Wear of Hertzian pad asperities at fixed wafer separation

1. Premises and conventions

A polishing pad carries asperities whose summits have different heights. Heights z are measured from a datum plane fixed in the pad, positive towards the wafer, and z is the height that a summit has when no load acts on it. The wafer surface is flat and lies at the height d. A summit with z > d is therefore compressed by the overlap δ = z − d. A summit with z ≤ d carries no load.

The number of summits per unit nominal pad area with heights between z and z + dz is φ(z,t) dz. At t = 0 the density is φ₀(z). The derivation uses these premises.

(a) The separation d is constant. As the oxide recedes, the wafer carrier advances by the thickness removed, so that d refers to the current oxide surface.

(b) Each summit is a spherical cap of radius R, and R does not change during wear. Summits deform independently and elastically, with δ much smaller than R, and sliding does not alter the normal contact. Hertz's law then applies.

(c) A loaded summit loses height at the rate k p v, where p is its mean contact pressure, v the constant sliding speed and k a constant wear coefficient. Every summit above d stays under the wafer throughout.

(d) There is no conditioning: no summits are created, removed or raised. Unloaded summits do not wear.

(e) φ₀ is continuously differentiable for z > d and continuous from above at z = d. The integrals of φ₀ and of (z − d)^(3/2) φ₀ over z > d are finite.

2. The wear law of one asperity

Let E* be the reduced elastic modulus of the contact. Hertz's law gives the contact radius a and the force F of one summit:

a² = R δ,   F = (4/3) E* R^(1/2) δ^(3/2).

The mean pressure is the force divided by the contact area π a²:

p = F/(π R δ) = [4E*/(3π)] (δ/R)^(1/2).

Inserting this in premise (c), with δ = z − d, gives

dz/dt = −C (z − d)^(1/2) for z > d,   C = 4 k v E*/(3π R^(1/2)).   (1)

For z ≤ d, dz/dt = 0. The constant C has the dimension length^(1/2)/time.

To integrate (1), put y = (z − d)^(1/2). Then z = d + y² and dz/dt = 2y dy/dt. Equation (1) becomes 2y dy/dt = −C y, and division by y > 0 leaves

dy/dt = −C/2.

A summit that starts at z₀ > d, with y₀ = (z₀ − d)^(1/2), therefore follows

y(t) = y₀ − C t/2,   z(t) = d + (y₀ − C t/2)²,   (2)

until y reaches zero. This happens at the finite time

t*(z₀) = 2 (z₀ − d)^(1/2)/C.   (3)

After t* the summit stays at z = d. The continuation is unique, as the following argument shows. Write the wear velocity as w(z), equal to −C (z − d)^(1/2) above d and to zero elsewhere. This function never increases with z. For two solutions z₁ and z₂ with the same starting value,

d(z₁ − z₂)²/dt = 2 (z₁ − z₂) [w(z₁) − w(z₂)] ≤ 0.

The squared difference starts at zero and cannot grow, so the two solutions coincide. In particular, the parabola in (2) must not be followed past its minimum, where it would make the summit rise again.

3. The population balance

Consider the summits between two fixed heights z₁ and z₂, both above d. Their number changes through the flux w φ across the two ends, because premise (d) excludes sources and sinks:

d/dt ∫ φ dz (from z₁ to z₂) = w(z₁) φ(z₁,t) − w(z₂) φ(z₂,t).

Since z₁ and z₂ are arbitrary, the density obeys ∂φ/∂t + ∂(wφ)/∂z = 0. With w from (1) this is

∂φ/∂t = C ∂[(z − d)^(1/2) φ]/∂z for z > d.   (4)

Change the variable from z to y. Because dz = 2y dy, the derivative ∂/∂z equals [1/(2y)] ∂/∂y at fixed t. Multiplying (4) by y gives

∂(yφ)/∂t = (C/2) ∂(yφ)/∂y.

The product g = yφ thus satisfies an advection equation with constant speed. Along a line on which y + C t/2 is constant, y changes at the rate −C/2, and the total derivative of g is

dg/dt = ∂g/∂t − (C/2) ∂g/∂y = 0.

Hence g(y,t) = g(y + C t/2, 0). Every such line with y > 0 leads back to a positive value of y at t = 0, so the initial density supplies all the data needed. Define

s = C t/2.

The initial value is g(y,0) = y φ₀(d + y²). Replacing y by y + s and dividing by y yields

φ(z,t) = φ₀(d + (y + s)²) (1 + s/y),   y = (z − d)^(1/2) > 0.   (5)

Written with C and t, the last factor is 1 + C t/(2y). It is the compression factor dz₀/dz of the height scale: from z₀ = d + (y + s)² one finds dz₀ = 2(y + s) dy, while dz = 2y dy. Equation (5) therefore states φ dz = φ₀ dz₀, the conservation of number along the paths (2).

4. The spike and the summits worn down to the wafer plane

Let t > 0 and let z approach d from above. Then y tends to zero and (5) gives

φ(z,t) ≈ s φ₀(d + s²)/(z − d)^(1/2),   (6)

provided φ₀(d + s²) > 0. The density diverges as an inverse square root. Its integral over a thin layer of thickness ε above d follows from φ dz = φ₀ dz₀:

∫ φ dz (from d to d + ε) = ∫ φ₀ dz₀ (from d + s² to d + (ε^(1/2) + s)²).

The right-hand interval has length ε + 2s ε^(1/2), which vanishes with ε. The spike is integrable and holds no finite number of summits in the limit of zero thickness.

The summits that have already reached the plane must be counted separately. By (3), these are the summits with d < z₀ ≤ d + s². Their number per unit area is

N_d(t) = ∫ φ₀(z₀) dz₀ (from d to d + s²).   (7)

The number still above the plane is

N(t) = ∫ φ₀(z₀) dz₀ (from d + s² to ∞).   (8)

The sum N + N_d is constant. The complete height distribution consists of (5) above d, the unchanged φ₀ below d, and a concentrated term N_d(t) δ_D(z − d), where δ_D is the Dirac delta.

The flux confirms this division. The downward flux just above d is C y φ, and by (6) its limit is

C s φ₀(d + s²) = (C² t/2) φ₀(d + C² t²/4).

Differentiating (7) gives φ₀(d + s²) · 2s ds/dt, and with ds/dt = C/2 this is the same expression. The diverging density and the vanishing wear speed combine into a finite arrival rate.

5. Load and real contact area

The asperities support a nominal pressure P, the total force per unit nominal area. Their real contact area per unit nominal area is A. Summits at z = d have zero overlap and contribute to neither. Therefore

P(t) = (4/3) E* R^(1/2) ∫ (z − d)^(3/2) φ dz,
A(t) = π R ∫ (z − d) φ dz,

with both integrals running from d to ∞. Use φ dz = φ₀ dz₀ and z₀ = d + y₀². The overlap at time t is (y₀ − s)², so that

P(t) = (4/3) E* R^(1/2) ∫ (y₀ − s)³ φ₀(d + y₀²) 2y₀ dy₀ (from s to ∞),   (9)
A(t) = π R ∫ (y₀ − s)² φ₀(d + y₀²) 2y₀ dy₀ (from s to ∞).   (10)

Differentiate (9) with respect to s. The term from the lower limit vanishes because the integrand is zero there. The derivative of (y₀ − s)³ is −3(y₀ − s)², and ds/dt = C/2. Comparison with (10) gives

dP/dt = −[2E* C/(π R^(1/2))] A(t).   (11)

At fixed separation the load is lost at a rate proportional to the real contact area, whatever the initial height distribution within premise (e).

6. Exponential height distribution

Take an exponential distribution above the wafer plane,

φ₀(z) = (n₀/λ) exp[−(z − d)/λ] for z > d,

where n₀ is the initial number of loaded summits per unit area and λ their mean initial overlap. Define the dimensionless wear time

u = s/λ^(1/2) = C t/(2λ^(1/2)).

Equation (8) immediately gives

N(t)/n₀ = exp(−u²).   (12)

By (6), the amplitude of the spike is proportional to s exp(−s²/λ). Its derivative with respect to s is (1 − 2s²/λ) exp(−s²/λ). The amplitude therefore grows until s² = λ/2, that is, until

t_max = (2λ)^(1/2)/C,

and then decreases.

For load and area, define the integrals

J_m(u) = ∫ (q − u)^m exp(−q²) dq (from u to ∞),   m = 0, 1, 2, 3.

Set y₀ = λ^(1/2) q in (9) and (10). Since 2q exp(−q²) dq = −d[exp(−q²)], one integration by parts gives

∫ (q − u)³ 2q exp(−q²) dq = 3J₂(u),
∫ (q − u)² 2q exp(−q²) dq = 2J₁(u).

The boundary terms vanish at both ends. To evaluate J_m, start from J₀ = (π^(1/2)/2) erfc(u). Writing one factor q − u as the difference of q and u gives J₁ = exp(−u²)/2 − u J₀. For m ≥ 2 the same separation, followed by integration by parts of the term with q, gives

J_m = [(m − 1)/2] J_(m−2) − u J_(m−1).

Hence

J₂ = (π^(1/2)/4)(1 + 2u²) erfc(u) − (u/2) exp(−u²),
J₃ = (1/2)(1 + u²) exp(−u²) − (π^(1/2)/4) u (3 + 2u²) erfc(u).

At u = 0, J₂ = π^(1/2)/4 and J₁ = 1/2. The initial load and area are therefore

P₀ = π^(1/2) n₀ E* R^(1/2) λ^(3/2),   A₀ = π R n₀ λ.   (13)

The ratios at later times are

P/P₀ = L(u) = (1 + 2u²) erfc(u) − (2u/π^(1/2)) exp(−u²),   (14)
A/A₀ = exp(−u²) − π^(1/2) u erfc(u).   (15)

7. Oxide removed during the polish

Let the oxide obey Preston's law with constant coefficient K: its recession rate is K P v. The thickness removed by time t is

H(t) = K v ∫ P(t′) dt′ (from 0 to t).

Let U be the value of u at the end of the polish. Since u is proportional to time, dt′ = (t/U) du and

H = K v P₀ (t/U) M(U),   M(U) = ∫ L(u) du (from 0 to U).

From (14), L = (4/π^(1/2)) J₂. Differentiating the definition of J₃ gives dJ₃/du = −3J₂, because its integrand vanishes at the lower limit. Thus M = [4/(3π^(1/2))] [J₃(0) − J₃(U)], and with J₃(0) = 1/2,

M(U) = [2/(3π^(1/2))] [1 − (1 + U²) exp(−U²)] + (U/3)(3 + 2U²) erfc(U).   (16)

The factor M(U)/U is the time-averaged load divided by the initial load. It is also the ratio of the thickness removed to the thickness K v P₀ t that an unworn pad would remove at the same separation.

8. Numerical illustration: one-minute oxide polish without conditioning

Consider a model pad polishing a flat oxide film for 60 s at a sliding speed of 1 m/s. The following parameters are assumed:

reduced modulus E* = 100 MPa
summit radius R = 50 µm
mean initial overlap λ = 1 µm
initial density of loaded summits n₀ = 20 mm⁻²
pad wear coefficient k = 2 × 10⁻¹⁵ Pa⁻¹
Preston coefficient of the oxide K = 10⁻¹³ Pa⁻¹

The ratio λ/R is 0.020, consistent with the small mean overlap required by premise (b).

Equation (1) gives C = 0.0120 µm^(1/2)/s. The dimensionless wear time at the end of the polish is U = 0.360. By (3), a summit with initial overlap C²t²/4 = 0.130 µm reaches the wafer plane exactly at the end. Those with smaller initial overlap have arrived earlier.

According to (12), a fraction 0.878 of the initially loaded summits is still above the plane, and the fraction 0.122 has accumulated at z = d. The spike amplitude would peak at t_max = 118 s, so it is still growing when the polish ends.

Equation (13) gives an initial nominal pressure of 25.1 kPa. After the polish, (14) gives L(U) = 0.412, so the pressure has fallen to 10.3 kPa. The real contact area has fallen to the fraction 0.489 of its initial value by (15). More than half of the load is lost although more than four fifths of the summits remain loaded: the remaining summits have lost overlap.

How differently do the number of loaded summits, the real contact area and the load decline as the pad wears? The figure shows each as a fraction of its initial value against polishing time, continued beyond the end of the polish at 60 s, with the separation, the sliding speed of 1 m/s and the other parameters of the model pad held fixed. Load and area fall from the very start, the load fastest, whereas the number of loaded summits at first hardly changes.

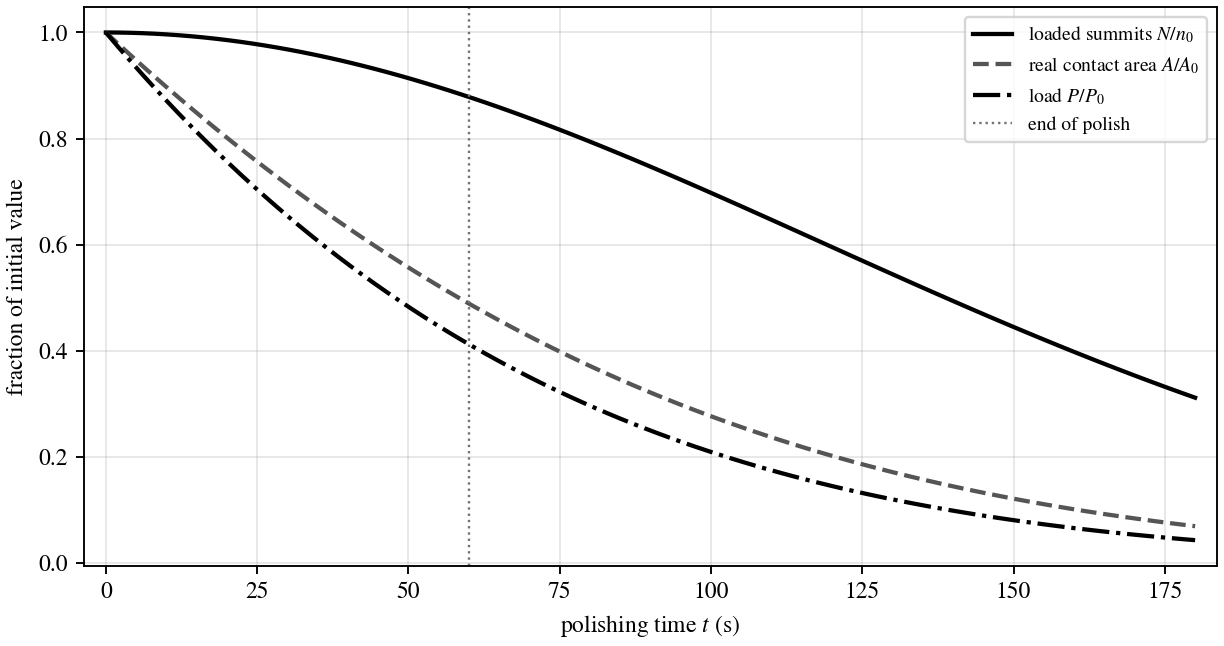

The initial oxide removal rate is K v P₀ = 2.51 nm/s. At this rate the polish would remove 150 nm. With the declining load, (16) gives M(U)/U = 0.671 and a removed thickness of

H = 101 nm.

These values belong to the model pad and film defined by the assumed parameters.